# On which orientation does a coherent cubic film store the least strain energy?

**Question**

I am comparing coherent Cu films on thick Ni crystals cut along different planes. Film and substrate are both cubic and grow in parallel orientation, so the misfit imposes the same isotropic in-plane strain on every cut. I know how to get the energy density for {001} and {111}. How do I prove that these two are the extremes over *all* orientations, including low-symmetry ones where the film can also shear as it relaxes? I would like two independent proofs, so that I can check one against the other.

---

**Answer**

Write the energy per unit film volume as

$$U_{\min}=M(\mathbf n)\,\varepsilon^2 ,$$

where $\mathbf n$ is the unit film normal in cubic axes and $\varepsilon$ is the in-plane strain, taken relative to the unstrained film. There is no factor ½ in this definition of $M$. Then, for $2C_{44}>C_{11}-C_{12}$,

$$\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}\;\le\; M(\mathbf n)\;\le\;\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

The left bound is reached on {001} and nowhere else, the right bound on {111} and nowhere else. For $2C_{44}<C_{11}-C_{12}$ both inequalities reverse. For equality of the two shear moduli $M$ does not depend on $\mathbf n$.

## Common setup

Abbreviate

$$P=C_{11}+2C_{12},\qquad d=C_{11}-C_{12},\qquad c=C_{44},$$

all positive, which is the condition for a positive definite cubic elastic energy. With tensor strains $e_{ij}$ (no engineering factor 2 in the shears),

$$U=\tfrac12C_{11}\sum_i e_{ii}^2+C_{12}\sum_{i<j}e_{ii}e_{jj}+2C_{44}\sum_{i<j}e_{ij}^2 .$$

The substrate fixes the strain components between in-plane directions: $\mathbf u\cdot e\,\mathbf v=\varepsilon\,\mathbf u\cdot\mathbf v$ for all $\mathbf u,\mathbf v\perp\mathbf n$. Hence $e-\varepsilon I$ vanishes on in-plane pairs, and the allowed strains are

$$e=\varepsilon I+\tfrac12\left(\mathbf b\,\mathbf n^T+\mathbf n\,\mathbf b^T\right)$$

with a free vector $\mathbf b$. Its component along $\mathbf n$ changes the layer spacing, and its in-plane part shears the film. The free surface lets $\mathbf b$ take the value that minimises $U$, so $M\varepsilon^2=\min_{\mathbf b}U$.

## Derivation 1: squeeze the crystal between two isotropic solids

**Split the energy.** Let $t=\sum_i e_{ii}$ and

$$A=\sum_i\left(e_{ii}-\tfrac t3\right)^2,\qquad O=\sum_{i\ne j}e_{ij}^2 .$$

Expanding the squares gives

$$U=\frac P6t^2+\frac d2A+c\,O .$$

Compare this with an isotropic solid of the same $P$ and a single shear parameter $m$ (twice its shear modulus):

$$U_m=\frac P6t^2+\frac m2(A+O).$$

It is isotropic because $A+O=\mathrm{tr}(e^2)-t^2/3$ is invariant under rotation. Take $d<2c$. Since $A$ and $O$ are non-negative,

$$U_d(e)\le U(e)\le U_{2c}(e)$$

for every strain. Minimising all three over the same set of $\mathbf b$ preserves the order.

**Solve the isotropic film.** Put $\mathbf b=\beta\mathbf n+\boldsymbol\tau$ with $\boldsymbol\tau\perp\mathbf n$. Then $t=3\varepsilon+\beta$ and $A+O=\tfrac23\beta^2+\tfrac12|\boldsymbol\tau|^2$, so

$$U_m=\frac P6(3\varepsilon+\beta)^2+m\left(\frac{\beta^2}{3}+\frac{|\boldsymbol\tau|^2}{4}\right).$$

The minimum has $\boldsymbol\tau=0$ and $P(3\varepsilon+\beta)+2m\beta=0$. Therefore

$$\beta=-\frac{3P\varepsilon}{P+2m},\qquad \min U_m=\Phi(m)\,\varepsilon^2,\qquad \Phi(m)=\frac{3mP}{P+2m}.$$

This is independent of $\mathbf n$, and so

$$\Phi(d)\le M(\mathbf n)\le\Phi(2c).$$

Because $P+2d=3C_{11}$, the lower bound is $\Phi(d)=dP/C_{11}$. The upper bound is $\Phi(2c)=6cP/(P+4c)$. These are the two stated moduli.

**Show that the bounds are reached.** The isotropic minimiser is $e^*=\varepsilon I+\beta\,\mathbf n\mathbf n^T$.

- On {001}, $e^*$ is diagonal, so $O=0$. The difference $U-U_d=(c-d/2)\,O$ is quadratic in the off-diagonal strains, and both it and its gradient vanish there. The minimiser of $U_d$ is thus a stationary point of $U$. As $U$ is convex, it is the minimum, and $M=\Phi(d)$.
- On {111}, the diagonal entries of $\mathbf n\mathbf n^T$ are all $1/3$, so $A=0$. The difference $U-U_{2c}=(d/2-c)\,A$ vanishes there together with its gradient. The same argument gives $M=\Phi(2c)$.

**Show that no other orientation reaches them.** Let $\varepsilon\ne0$, so that $\beta\neq0$.

- If $M(\mathbf n)=\Phi(d)$, the true minimiser $e$ obeys $\Phi(d)\varepsilon^2=U(e)\ge U_d(e)\ge\Phi(d)\varepsilon^2$. Equality throughout makes $e$ the unique minimiser $e^*$ of $U_d$ and requires $O=0$. Then $n_in_j=0$ for $i\ne j$, which is {001}.
- If $M(\mathbf n)=\Phi(2c)$, insert the minimiser $e^*$ of $U_{2c}$ into $U$: $\Phi(2c)\varepsilon^2\le U(e^*)\le U_{2c}(e^*)=\Phi(2c)\varepsilon^2$. Hence $A(e^*)=0$ and all $n_i^2$ are equal, which is {111}.

For $d>2c$ the two comparison solids exchange roles and the bounds on $M$ reverse. For $d=2c$ they coincide. ∎

## Derivation 2: solve for the relaxation and factor the result

This route uses no comparison solid. It finds $M$ for every $\mathbf n$ and then compares values algebraically.

**Relax the film.** Inserting the allowed strain into $U$ gives

$$U=\tfrac32P\varepsilon^2+P\varepsilon\,\mathbf b\cdot\mathbf n+\tfrac12\,\mathbf b\cdot\Gamma\mathbf b,$$

$$\Gamma=D+k\,\mathbf n\mathbf n^T,\qquad D=\mathrm{diag}(c+Hn_i^2),\qquad k=C_{12}+c,\qquad H=d-2c .$$

At $\varepsilon=0$ and $\mathbf b\ne0$ the strain is nonzero and $U>0$, so $\Gamma$ is positive definite. Setting the gradient to zero gives $\mathbf b=-P\varepsilon\,\Gamma^{-1}\mathbf n$, which is the condition of zero traction on the surface. Hence

$$M=\frac P2\left(3-\frac Pw\right),\qquad w=\frac{1}{\mathbf n\cdot\Gamma^{-1}\mathbf n}>0 .$$

Since $dM/dw=P^2/(2w^2)>0$, ordering $M$ means ordering $w$.

**Write $w$ with determinants.** It is tempting to invert $D$, but it can be singular. For Cu its third entry $c+Hn_3^2$ equals $c>0$ at $n_3=0$ and $d-c$ = −28.6 GPa at $n_3=1$, so it crosses zero in between. Determinants avoid the problem. Let $x_i=n_i^2$, so $x_1+x_2+x_3=1$, and

$$p=x_1x_2+x_2x_3+x_3x_1,\qquad r=x_1x_2x_3 .$$

The matrix determinant lemma gives $\det\Gamma=\det D+kB$, with

$$B=\mathbf n\cdot\mathrm{adj}(D)\,\mathbf n=c^2+2cHp+3H^2r,$$

$$\det D=c^3+c^2H+cH^2p+H^3r .$$

Adding $s\,\mathbf n\mathbf n^T$ to $\Gamma$ replaces $k$ by $k+s$ and raises the determinant by $sB$. The same lemma applied to $\Gamma$ shows that this rise is $s\,\mathbf n\cdot\mathrm{adj}(\Gamma)\mathbf n$. Thus $B=\det\Gamma\;\mathbf n\cdot\Gamma^{-1}\mathbf n>0$ and

$$w=\frac{\det\Gamma}{B}=k+\frac{\det D}{B}.$$

On {001}, $p=r=0$ and $w=k+c+H=C_{11}$. On {111}, $\Gamma\mathbf n=(k+c+H/3)\,\mathbf n$ and $w=(P+4c)/3$. Inserting these into $M$ reproduces the two moduli.

**Subtract the end values.** Collecting powers of $H$ and using $H=d-2c$ gives

$$w-C_{11}=-\frac HB\left[cd\,(p-r)+2r(c-d)^2\right],$$

$$w-\frac{P+4c}{3}=\frac{cH}{3B}\left[d\,(p-9r)+2c\,(1-4p+9r)\right].$$

Both brackets are non-negative. First, since $\sum_i x_i=1$,

$$p-9r=x_1(x_2-x_3)^2+x_2(x_3-x_1)^2+x_3(x_1-x_2)^2\ge0,$$

and therefore $p-r\ge 8r\ge0$. Second, order the labels so that $x_1\ge x_2\ge x_3$. Then

$$1-4p+9r=(x_1-x_2)\left[x_1(x_1-x_3)-x_2(x_2-x_3)\right]+x_3(x_1-x_3)(x_2-x_3)\ge0,$$

which is Schur's inequality. In its square bracket $x_1\ge x_2$ and $x_1-x_3\ge x_2-x_3\ge0$, so each term is non-negative.

For $2c>d$, $H<0$, and the two differences give

$$C_{11}\le w\le\frac{P+4c}{3}.$$

The bounds on $M$ follow. For $H>0$ both signs flip.

**Find the equality cases for $H\ne0$.** The first bracket vanishes only if $p=r$. With $p\ge9r$ this forces $p=r=0$, so one $x_i$ is 1: {001}. The second vanishes only if $p=9r$ and $1-4p+9r=0$, hence $3p=1$. Since

$$1-3p=\tfrac12\left[(x_1-x_2)^2+(x_2-x_3)^2+(x_3-x_1)^2\right],$$

all $x_i$ are equal: {111}. ∎

## Numbers for the Cu film

The film's stiffness enters $M$. The Ni crystal enters through the orientation and $\varepsilon$. Room-temperature compiled values for Cu (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Here $2C_{44}$ = 151.4 GPa exceeds $C_{11}-C_{12}$ = 47.1 GPa, so {001} is the minimum.

For the energy densities I use an assumed in-plane strain $\varepsilon$ = −0.02; those entries belong to this model film. Two intermediate orientations follow from Derivation 2. On {110}, $p=1/4$ and $r=0$ give $w=(C_{11}+C_{12}+2C_{44})/2$. On {221}, $p=8/27$ and $r=16/729$.

| Film plane | $M$ (GPa) | $M\varepsilon^2$ (J/cm³) |
|---|---:|---:|
| {001} | 115 | 46.0 |
| {110} | 233 | 93.4 |
| {221} | 246 | 98.5 |
| {111} | 261 | 105 |

The ratio of the extremes, $M_{111}/M_{001}$ = 2.27, does not depend on the assumed strain. A film of thickness $h$ stores $M\varepsilon^2h$ per unit area. For one fixed energy budget per area, the thickness that uses it up is therefore larger on {001} than on {111} by this same factor. To turn that into a ratio of critical thicknesses, you would need the relaxation cost on each plane as well.

The plot below shows $M(\mathbf n)$ from Derivation 2 for the Cu stiffnesses above, as the film normal tilts from [001] through [111] to [110]. The curve starts on the lower bound, touches the upper bound only at [111], a tilt of 54.7°, and then falls to the {110} value, which lies well above the {001} minimum.

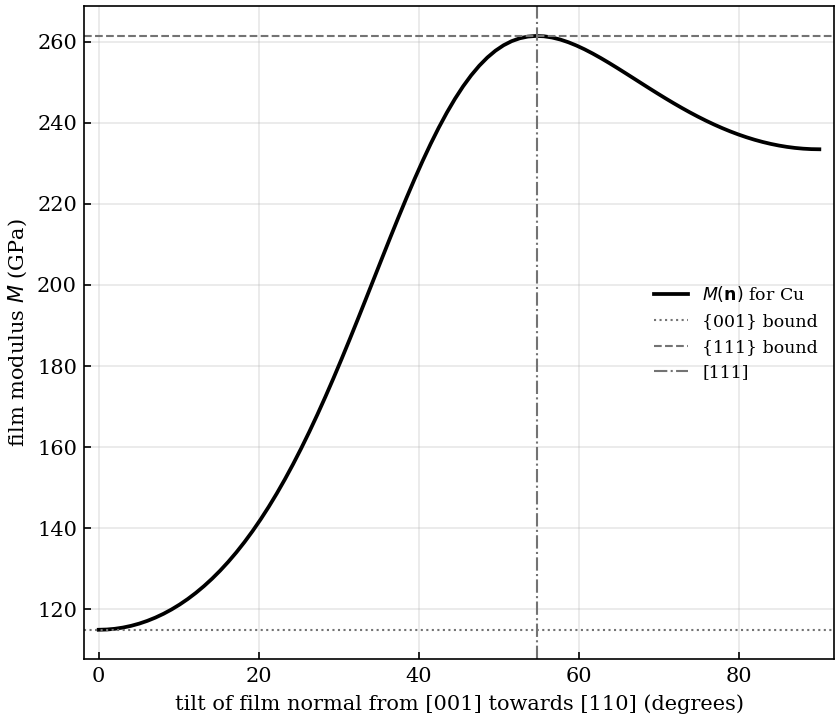

## What each route assumes

**Both routes** assume:

- linear elasticity with a positive definite cubic stiffness;
- a uniform film strain with the same isotropic in-plane part on every cut;
- a substrate that stays unstrained;
- a traction-free top surface, with full relaxation of both layer spacing and shear.

$U$ is the bulk elastic energy of the film, without surface, interface or dislocation terms.

**Derivation 1** also rests on the split of the cubic energy into a volume part and two shear parts with separate moduli. It needs the ordering of those moduli and the convexity of $U$. It never needs the relaxed strain of a general orientation, and in return it gives bounds there, not values.

**Derivation 2** rests on the invertibility of $\Gamma$, which follows from positive definiteness, and on two polynomial inequalities for $n_i^2\ge0$ with $\sum_i n_i^2=1$. It does not use the isotropic comparison, and it gives $M(\mathbf n)$ for every orientation.